# Bath exhaustion and the loading law

**Premises and conventions.** A liquid of constant volume $V$ covers a solid at constant temperature. One dissolved species, the etchant, is consumed by an irreversible reaction on an exposed area $A$ and nowhere else. The reaction products affect neither the reaction nor the transport. The system is closed: no etchant is added or lost by any other route.

The exposed surface is flat and recedes along its normal without undercut, so that $A$ is constant. The solid is thicker than any depth removed. Concentrations are in moles per volume of liquid, and the initial concentration $c_0$ is uniform. The removed depth $\ell(t)$ is counted positive into the solid from $\ell(0)=0$. The etch rate is $R=d\ell/dt$.

## Problem 1. The overall coefficient

The solid contains $n_s$ moles of formula units per volume, and each formula unit consumes $\nu$ molecules of etchant. The surface consumes $k_s c_s$ moles per area and time, where $c_s$ is the concentration at the surface. The liquid, with bulk concentration $c$, supplies the flux $k_m(c-c_s)$ through a transport layer that stores no etchant. The coefficients $k_s$ and $k_m$ are constant and have the dimension of a velocity. Express the etch rate in terms of $c$.

**Solution.** Since the layer stores nothing, supply equals consumption:

$$k_m(c-c_s)=k_s c_s \quad\Rightarrow\quad c_s=\frac{k_m}{k_s+k_m}\,c .$$

The flux into the surface, $J=k_s c_s$, is therefore of first order in the bulk concentration:

$$J=Kc,\qquad \frac1K=\frac1{k_s}+\frac1{k_m}. \tag{1}$$

The reciprocal coefficients add, so $K$ is smaller than both $k_s$ and $k_m$.

Define $N=\nu n_s$, the moles of etchant consumed per volume of solid. In a time $dt$ the solid loses the volume $A\,d\ell$, which takes $NA\,d\ell$ moles of etchant. This amount equals $JA\,dt$, and hence

$$R=\frac{J}{N}=\frac{Kc}{N}. \tag{2}$$

## Problem 2. The capacity of the bath

(a) Without using a rate law, relate the removed depth to the mean concentration $\bar c$ of the liquid, and find the greatest depth that the bath can remove.

(b) Let the bath be well mixed, so that $\bar c=c$. Show that this depth is approached for any continuous rate law $J(c)$ with $J(0)=0$ and $J>0$ for $c>0$.

**Solution.** (a) The etchant missing from the liquid is the etchant spent on the solid:

$$V(c_0-\bar c)=NA\,\ell .$$

Solving for the depth gives

$$\ell=\ell_\infty\left(1-\frac{\bar c}{c_0}\right),\qquad \ell_\infty=\frac{Vc_0}{AN}. \tag{3}$$

Because $\bar c\ge 0$, the depth cannot exceed $\ell_\infty$. The corresponding volume of solid, $A\ell_\infty=Vc_0/N$, is the capacity of the bath. It is the same however the exposed area is chosen.

(b) The balance for the well-mixed bath is

$$V\frac{dc}{dt}=-A\,J(c). \tag{4}$$

The concentration decreases and is bounded below by zero, so it has a limit $c_*\ge0$. If $c_*$ were positive, $dc/dt$ would tend to the negative constant $-AJ(c_*)/V$, and $c$ would eventually fall below $c_*$, which is a contradiction. Thus $c\to0$, and (3) gives $\ell\to\ell_\infty$. The limiting depth is set by stoichiometry and contains no kinetic coefficient.

## Problem 3. Exhaustion in time

The bath is well mixed and obeys (1).

(a) Find $c(t)$, $R(t)$ and $\ell(t)$.

(b) Find the rate as a function of the depth already removed, and the time needed to reach a given depth.

(c) The depths $\ell_1$ and $\ell_2$ are reached at the times $t_1$ and $2t_1$. Recover from them the limiting depth and the coefficient $K$, given $V$ and $A$.

**Solution.** (a) With $J=Kc$, equation (4) reads $dc/dt=-(KA/V)\,c$. Separation of variables gives

$$c=c_0\,e^{-t/\tau},\qquad \tau=\frac{V}{KA}. \tag{5}$$

By (2) the rate is proportional to the concentration:

$$R=R_0\exp\left(-\frac{KAt}{V}\right),\qquad R_0=\frac{Kc_0}{N}. \tag{6}$$

Integration from $0$ to $t$ gives $\ell=R_0\tau\,(1-e^{-t/\tau})$. In the product $R_0\tau$ the coefficient $K$ cancels, leaving $R_0\tau=Vc_0/(AN)=\ell_\infty$. Therefore

$$\boxed{\ \ell(t)=\frac{Vc_0}{AN}\left[1-\exp\left(-\frac{KAt}{V}\right)\right]\ } \tag{7}$$

in agreement with the balance (3). The exhaustion time $\tau$ is the time in which the initial rate, if it were sustained, would use up the bath.

(b) Define the utilisation $u=\ell/\ell_\infty=NA\ell/(Vc_0)$, the fraction of the etchant that has been spent. Equation (7) says $e^{-t/\tau}=1-u$, so

$$R=R_0(1-u),\qquad t=-\tau\ln(1-u). \tag{8}$$

The rate falls linearly with the removed depth. The time is finite for $u<1$ and diverges logarithmically as $u\to1$.

(c) Put $q=e^{-t_1/\tau}$. Then $\ell_1=\ell_\infty(1-q)$ and $\ell_2=\ell_\infty(1-q^2)$. It follows that $\ell_2/\ell_1=1+q$ and $2\ell_1-\ell_2=\ell_\infty(1-q)^2$, and so

$$\ell_\infty=\frac{\ell_1^2}{2\ell_1-\ell_2},\qquad K=-\frac{V}{At_1}\ln\left(\frac{\ell_2}{\ell_1}-1\right).$$

Since $0<q<1$, the two depths are compatible with (7) if and only if $\ell_1<\ell_2<2\ell_1$.

## Problem 4. The loading law

Loading is the dependence of the etched depth on the exposed area. Hold $V$, $c_0$ and $K$ fixed.

(a) Find how the depth reached in a fixed time depends on $A$, and obtain the limits of small and large load.

(b) Find the sensitivity $S=-\partial\ln\ell/\partial\ln A$ at fixed time.

(c) For a target depth $\ell$, find the condition on $V$ for the target to be reached, and the condition for the rate to fall by no more than a fraction $\varepsilon$ on the way.

**Solution.** (a) Introduce the dimensionless load $x=KAt/V=t/\tau$. Since $\ell_\infty=R_0t/x$, equation (7) becomes the loading law

$$\boxed{\ \ell=R_0t\,f(x),\qquad f(x)=\frac{1-e^{-x}}{x}\ } \tag{9}$$

The factor $R_0t$ is the depth that an unexhausted bath would remove, and it does not contain $A$. Writing $f(x)=\int_0^1e^{-xs}\,ds$ shows that $f$ decreases steadily from $f(0)=1$. A larger area is therefore etched less deeply in the same time.

For a small load, expansion of the exponential gives

$$\ell=R_0t\left(1-\frac x2+\frac{x^2}{6}-\dots\right).$$

The leading term is set by the kinetics, and the first correction is proportional to $A$. For a large load, $xf(x)\to1$ and $\ell\to Vc_0/(AN)$. The depth is then inversely proportional to the area and independent of $K$.

The depth stays close to the kinetic value $R_0t$ at small load and bends over to the stoichiometric limit $\ell_\infty=R_0t/x$ at large load. The figure shows this for $\ell/(R_0t)=f(x)$ on logarithmic axes, with $V$, $c_0$, $K$ and $t$ fixed, so that $x$ measures the exposed area. The law lies below both limits, and the relative gap is greatest where they meet, at $x=1$, where the depth is 63 % of either.

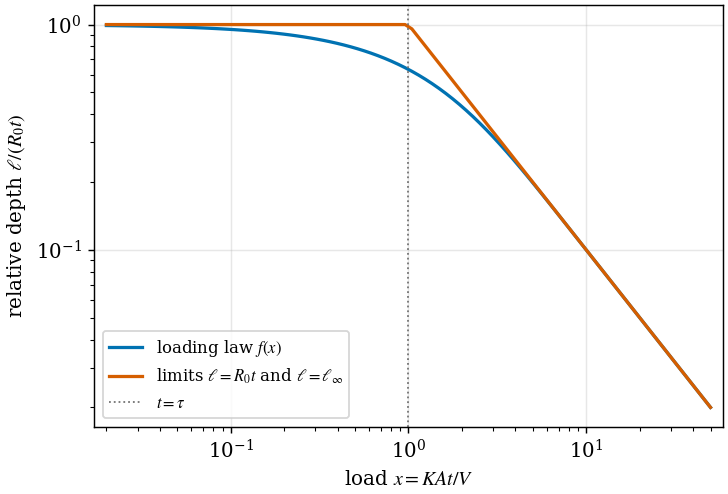

(b) At fixed time $x$ is proportional to $A$, so

$$S=-x\,\frac{d\ln f}{dx}=1-\frac{x}{e^x-1}.$$

Because $e^x-1>x$ for $x>0$, the sensitivity lies between $0$ and $1$. It starts as $x/2$ at small load and tends to $1$ at large load.

(c) By (8), the target is reached in a finite time if $u<1$, and the fractional loss of rate at that moment is $u$ itself. The two conditions are

$$V>\frac{NA\ell}{c_0}\qquad\text{and}\qquad V\ge\frac{NA\ell}{\varepsilon c_0}, \tag{10}$$

respectively. Neither depends on $K$.

## Problem 5. A static layer

A motionless liquid layer of uniform depth $h$ covers a wafer of area $A_w$, so that $V=hA_w$. A fraction $\theta$ of the wafer is exposed, so that $A=\theta A_w$, and the rest is covered by an inert mask. The etchant moves by diffusion with a constant coefficient $D$. No etchant crosses the free surface or the rim, and nothing evaporates.

In this model the concentration depends on time and on the height $z$ above the wafer alone. The patterned face is replaced by a uniform one with the reaction coefficient $\theta k_s$, and this boundary is held at $z=0$ during the etch. Find $\ell(t)$.

**Solution.** The liquid is not mixed, so (4) is replaced by the diffusion equation with its boundary conditions:

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2},\qquad D\left.\frac{\partial c}{\partial z}\right|_{0}=\theta k_s\,c(0,t),\qquad \left.\frac{\partial c}{\partial z}\right|_{h}=0 .$$

The function $\cos[\lambda(1-z/h)]\,\exp(-\lambda^2Dt/h^2)$ satisfies the equation and the condition at $z=h$. The condition at $z=0$ requires $(D\lambda/h)\sin\lambda=\theta k_s\cos\lambda$, that is,

$$\lambda\tan\lambda=\mathrm{Bi},\qquad \mathrm{Bi}=\frac{\theta k_sh}{D}. \tag{11}$$

The Biot number $\mathrm{Bi}$ is the ratio of the diffusion time $h^2/D$ to the reaction time $h/(\theta k_s)$. Equation (11) has one root $\lambda_n$ in each interval $(n-1)\pi<\lambda<(n-\tfrac12)\pi$, for $n=1,2,\dots$ The corresponding decay times are $\tau_n=h^2/(D\lambda_n^2)$, of which $\tau_1$ is the longest.

By the Sturm–Liouville theorem for this regular problem, the cosines are orthogonal and complete on the layer. Averaged over the layer, the $n$th cosine has the mean $\sin\lambda_n/\lambda_n$ and the mean square $(\lambda_n+\sin\lambda_n\cos\lambda_n)/(2\lambda_n)$. Its coefficient in the expansion of the uniform initial state is $c_0$ times the mean divided by the mean square.

Averaging the expansion over $z$ brings in the mean once more. The remaining fraction of etchant, $m=\bar c/c_0$, is thus

$$m(t)=\sum_{n=1}^\infty w_n\,e^{-t/\tau_n},\qquad w_n=\frac{2\sin^2\lambda_n}{\lambda_n(\lambda_n+\sin\lambda_n\cos\lambda_n)}. \tag{12}$$

The weights $w_n$ are positive, and they sum to $1$ because $m(0)=1$. The balance (3) did not assume mixing, so it gives

$$\ell(t)=\ell_\infty\,[1-m(t)],\qquad \ell_\infty=\frac{hc_0}{\theta N}. \tag{13}$$

Since $m\to0$, the static layer has the same limiting depth as a well-mixed bath of the same volume.

## Problem 6. The overall coefficient of a static layer

(a) Choose $K$ so that the well-mixed law has the same time integral $\int_0^\infty(\bar c/c_0)\,dt$ as the static layer.

(b) With this $K$, bound the difference between the depths (7) and (13) for all times.

**Solution.** (a) For the well-mixed bath the integral equals $\tau$, by (5). For the static layer define $\Phi(z)=\int_0^\infty (c/c_0)\,dt$. The ratio $c/c_0$ falls from $1$ to $0$, so integrating the diffusion equation and its boundary conditions over all time gives

$$D\Phi''=-1,\qquad D\Phi'(0)=\theta k_s\Phi(0),\qquad \Phi'(h)=0 .$$

One integration yields $\Phi'=(h-z)/D$. The condition at the wafer then fixes $\Phi(0)=h/(\theta k_s)$, and a second integration yields

$$\Phi(z)=\frac{h}{\theta k_s}+\frac{hz-z^2/2}{D}.$$

The average of $\Phi$ over the layer is the required integral of $m$. Equating it to $\tau=V/(KA)=h/(\theta K)$ gives

$$\tau=\frac{h}{\theta k_s}+\frac{h^2}{3D},\qquad \frac1K=\frac1{k_s}+\frac{\theta h}{3D}. \tag{14}$$

This has the form of (1) with $k_m=3D/(\theta h)$, and it can be written $K=k_s/(1+\mathrm{Bi}/3)$. In a static layer $K$ thus depends on the exposed fraction and on the depth of the liquid. The initial rate of the diffusion solution is $k_sc_0/N$, since $c(0,0)=c_0$, and it exceeds the $R_0$ of the matched law by the factor $1+\mathrm{Bi}/3$.

(b) Integrating (12) over time gives $\tau=\sum_n w_n\tau_n$. The weights are positive and sum to $1$, so $w_1\tau_1\le\tau\le\tau_1$. With $y=e^{-t/\tau_1}$, which lies between $0$ and $1$, this inequality and (12) imply

$$y^{1/w_1}\le e^{-t/\tau}\le y,\qquad w_1y\le m\le y .$$

In one direction, $e^{-t/\tau}-m\le(1-w_1)\,y\le1-w_1$.

In the other direction, $m-e^{-t/\tau}\le y-y^{1/w_1}$. The right side is greatest where $y^{1/w_1-1}=w_1$, and there it equals $(1-w_1)\,y$, which again is at most $1-w_1$. Multiplication by $\ell_\infty$ gives, for all $t$,

$$\left|\ell_{\text{static}}-\ell_{\text{mixed}}\right|\le(1-w_1)\,\ell_\infty . \tag{15}$$

For small $\mathrm{Bi}$, equation (11) gives $\lambda_1^2\simeq\mathrm{Bi}$, and the expansion of (12) gives $1-w_1\simeq\lambda_1^4/45\simeq\mathrm{Bi}^2/45$. The bound, as a fraction of $\ell_\infty$, vanishes quadratically with the Biot number. For $\mathrm{Bi}\to\infty$, the first root tends to $\pi/2$ and $1-w_1$ tends to $1-8/\pi^2$, which is 0.189.

## Problem 7. A wafer under a puddle

A wafer of diameter 300 mm lies under a static puddle of 50 cm³ with an etchant concentration of 50 mol/m³. The premises of Problem 5 hold. The wafer carries a model metal film with the following assumed parameters, and the results are those of this model:

- molar density $n_s$ = 10⁵ mol/m³;
- stoichiometric number $\nu$ = 2;
- surface coefficient $k_s$ = 2 × 10⁻⁶ m/s;
- diffusion coefficient of the etchant $D$ = 2 × 10⁻⁹ m²/s.

(a) For a blanket film, $\theta=1$, find the limiting depth, the overall coefficient and the exhaustion time.

(b) Find the time needed to remove 100 nm, and the depth obtained if the etch is timed from $R_0$ without allowing for exhaustion.

(c) Check the well-mixed law against the diffusion solution.

(d) A patterned wafer with $\theta$ = 0.25 is etched for the time found in (b). Find its depth.

(e) Decide whether the puddle can remove 200 nm of the blanket film. Compare two successive fresh puddles with one puddle of twice the volume.

**Solution.** (a) The wafer area is $A_w$ = 707 cm², so the puddle has the depth $h=V/A_w$ = 0.707 mm. It holds $Vc_0$ = 0.00250 mol of etchant, and the film consumes $N=\nu n_s$ = 2.00 × 10⁵ mol/m³. By (3), the limiting depth is

$\ell_\infty=Vc_0/(A_wN)$ = **177 nm**.

The ratio of this depth to that of the puddle is $c_0/N$ = 2.50 × 10⁻⁴. The Biot number is 0.707, and (14) gives $K$ = 1.62 × 10⁻⁶ m/s.

The exhaustion time is the sum of a reaction part, $h/k_s$ = 354 s, and a diffusion part, $h^2/(3D)$ = 83.4 s. Together they give $\tau$ = **437 s**. The matched law starts at the rate $R_0$ = 0.405 nm/s.

(b) The target corresponds to the utilisation $u$ = 0.565. By (8) it is reached at

$t_*=-\tau\ln(1-u)$ = **364 s**,

when the rate has fallen to 43.5 % of $R_0$.

A constant rate $R_0$ would predict 247 s. At that time the load $x$ equals $u$, and (9) gives a depth of 76.4 nm. The etch would fall short of the target by 23.6 nm.

(c) The first three roots of (11) are 0.7537, 3.350 and 6.393. Their weights are 0.9920, 0.00718 and 5.82 × 10⁻⁴. By (15), the two depths differ at any time by no more than $(1-w_1)\ell_\infty$ = 1.41 nm.

The table uses three terms of (12). Since $\lambda_4>3\pi$, the omitted terms change the depth by less than $(1-w_1)\,\ell_\infty\exp(-9\pi^2Dt/h^2)$. This is 7.9 × 10⁻¹⁰ nm at the earliest time listed and decreases afterwards.

| $t$ (s) | $R/R_0$ from (6) | $R_0t$ (nm) | $\ell$ from (7) (nm) | $\ell$ from (13) (nm) |
|---|---|---|---|---|
| 60 | 0.872 | 24.3 | 22.7 | 23.7 |
| 240 | 0.577 | 97.1 | 74.7 | 75.1 |
| 600 | 0.253 | 242.8 | 132.0 | 131.9 |
| 1800 | 0.0163 | 728.3 | 174.0 | 173.9 |

Solving (13) for the target depth gives 363.6 s, against 364.3 s from the well-mixed law. The two times agree to within 1 %.

(d) The same amount of etchant now serves a smaller area, and the limiting depth rises to 707 nm. The Biot number falls to 0.177, so that $K$ = 1.89 × 10⁻⁶ m/s and $\tau$ = 1498 s. At the time $t_*$ the load is $x$ = 0.243, compared with 0.834 for the blanket film. Equation (9) gives

$\ell$ = **153 nm**,

and the bound (15) for this wafer is 0.45 nm.

The patterned wafer is etched 1.53 times as deep as the blanket wafer. By (9), with $R_0=Kc_0/N$, this ratio is the product of two factors. The ratio of the two values of $f(x)$, 1.31, expresses the slower exhaustion of the puddle. The ratio of the two values of $K$, 1.17, expresses the smaller diffusion resistance $\theta h/(3D)$.

(e) The deeper target exceeds the limiting depth of 177 nm, so one puddle of the given volume cannot reach it in any time. By (10), a volume greater than 56.5 cm³ is required.

Two successive fresh puddles each remove 100 nm in the time $t_*$. The total etching time, without the time taken by the exchange, is $2t_*$ = 729 s.

One puddle of twice the volume has twice the limiting depth, so it reaches the deeper target at the same utilisation $u$. By (14), doubling $h$ doubles the reaction part of $\tau$ and quadruples the diffusion part, which gives an exhaustion time of 1041 s. Equation (8) then gives an etching time of 868 s.

For the same amount of etchant, the matched law therefore makes the two thin puddles faster than the single deep one by $-\tfrac{2h^2}{3D}\ln(1-u)$, which is 139 s.